\section*{Energetic share of a sputtered film}

\paragraph{Statement.} Atoms leave a plane target at $x=0$ along its normal with mean energy $E_0$. They fly straight until thermalised, with characteristic length $L$, and then diffuse with constant diffusivity and no drift. The target and the substrate at $x=d$ absorb every atom that reaches them. "Ballistic" means not yet thermalised, whether or not the atom has collided. With $u=d/L$, the ballistic share of the deposited atoms is
\begin{equation}
s(u)=\frac{u}{e^{u}-1}, \label{share}
\end{equation}
and ballistic and diffusive arrivals are equal at $u_*=1.256$.

Let collisions have mean free path $\lambda<L$. A collision thermalises the atom with probability $\lambda/L$; otherwise it leaves the atom a fraction $g$ of its energy. Both $\lambda$ and $g$ are independent of energy. The ballistic atoms then bring, per deposited atom, the energy
\begin{equation}
\varepsilon=E_0\,s(u)\,e^{-(1-g)\nu},\qquad \nu=\frac{d}{\lambda}-\frac{d}{L}. \label{energy}
\end{equation}

\paragraph{Wrong attempt.} \textbf{This argument is wrong.} A ballistic atom has not been thermalised, so it arrives with its emission energy:
\begin{equation}
E_{\mathrm{b}}=E_0\quad\mathrm{(wrong)}. \label{wrong}
\end{equation}
Hence $\varepsilon_{\mathrm{wrong}}=E_0\,s(u)$. For Cu in Ar with $L=120$ mm, $d=70$ mm and an assumed $E_0=10$ eV, this gives 7.37 eV per deposited atom.

\paragraph{Symptom.} Let $g=0$, so that every collision removes all the energy. Energy then arrives only with collision-free atoms, and amounts to $E_0e^{-d/\lambda}$ per emitted atom. The attempt still gives $E_0e^{-d/L}$, which is larger because $\lambda<L$. With an assumed $\lambda=20$ mm, the two values are 0.302 eV and 5.58 eV.

\paragraph{Faulty line.} Equation (\ref{wrong}) treats $L$ as a collision-free path. Escaping thermalisation does not exclude collisions that take part of the energy.

\paragraph{Mended derivation.} Thermalising collisions occur at the rate $1/L$ per unit length, so a fraction $e^{-u}$ of the emitted atoms arrives ballistically. An atom thermalised at $x$ reaches the substrate with probability $P(x)$, where $P''=0$, $P(0)=0$ and $P(d)=1$. Thus $P=x/d$, and the diffusive fraction is
\begin{equation}
\int_0^d \frac{x}{d}\,\frac{e^{-x/L}}{L}\,dx=\frac{1-e^{-u}}{u}-e^{-u}.
\end{equation}
The two fractions add up to $(1-e^{-u})/u$. Dividing $e^{-u}$ by this sum gives (\ref{share}).

Since $1/s=\int_0^1e^{ut}\,dt$ rises steadily from 1 without bound, $s=1/2$ has one positive root. It satisfies $e^{u_*}=1+2u_*$.

The collisions that do not thermalise form an independent Poisson process of rate $1/\lambda-1/L$. A ballistic arrival has therefore undergone $n$ of them with mean $\nu$, and its mean energy is
\begin{equation}
E_{\mathrm{b}}=E_0\sum_{n=0}^{\infty}e^{-\nu}\frac{\nu^n}{n!}\,g^n=E_0e^{-(1-g)\nu}.
\end{equation}
Multiplication by $s(u)$ gives (\ref{energy}). At $g=0$ the energy per emitted atom is $E_0e^{-u-\nu}=E_0e^{-d/\lambda}$, as the symptom test requires.

\paragraph{Size of the error.} Here $u=0.583$ and $s=0.737$. The distance lies below the crossover at $u_*L=151$ mm, so most deposited atoms are ballistic. They have nevertheless made $\nu=2.92$ energy-losing collisions on average. With an assumed $g=0.8$, the model gives
\begin{equation}
E_{\mathrm{b}}=5.58\ \mathrm{eV},\qquad \varepsilon=4.11\ \mathrm{eV}.
\end{equation}
The wrong attempt overstates $\varepsilon$ by 3.26 eV, a factor of $e^{(1-g)\nu}=1.79$. The number share $s$ is unaffected.

The wrong attempt lies above the mended result at every distance shown, by a factor that grows with $d$, and the overstatement is worse when each collision removes more energy. The curves give the ballistic energy per deposited atom against $d$ for the wrong attempt and for (\ref{energy}) with $g=0.8$ and $g=0$, at fixed $L=120$ mm, $\lambda=20$ mm and $E_0=10$ eV. The vertical line marks the distance $d=70$ mm used above.

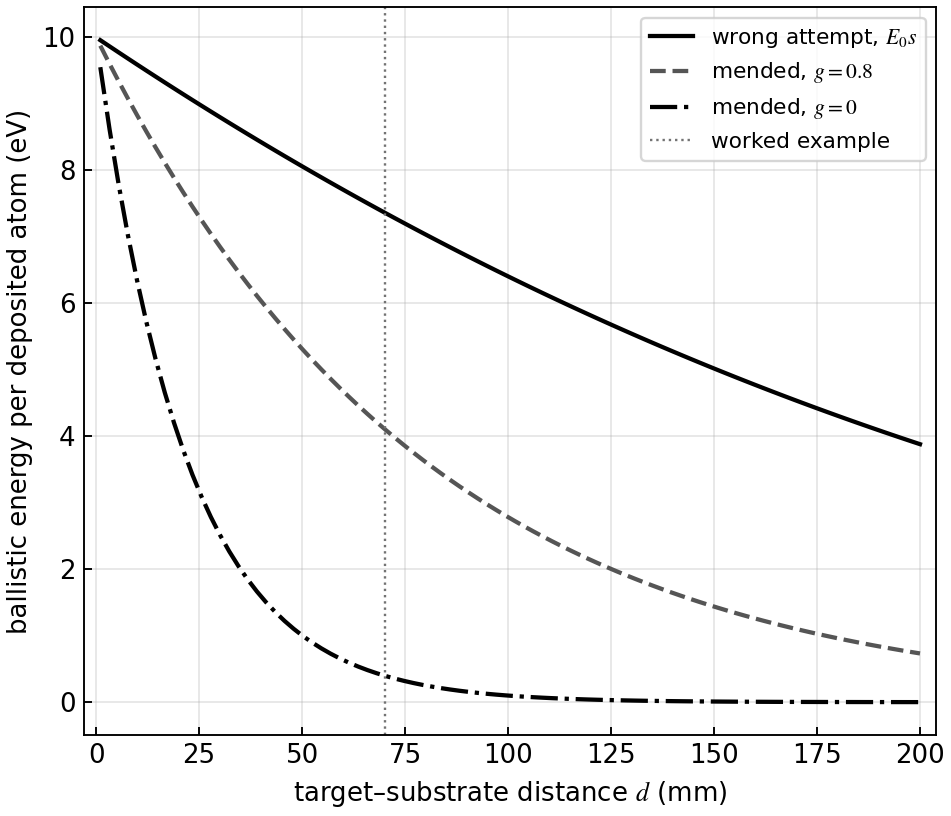

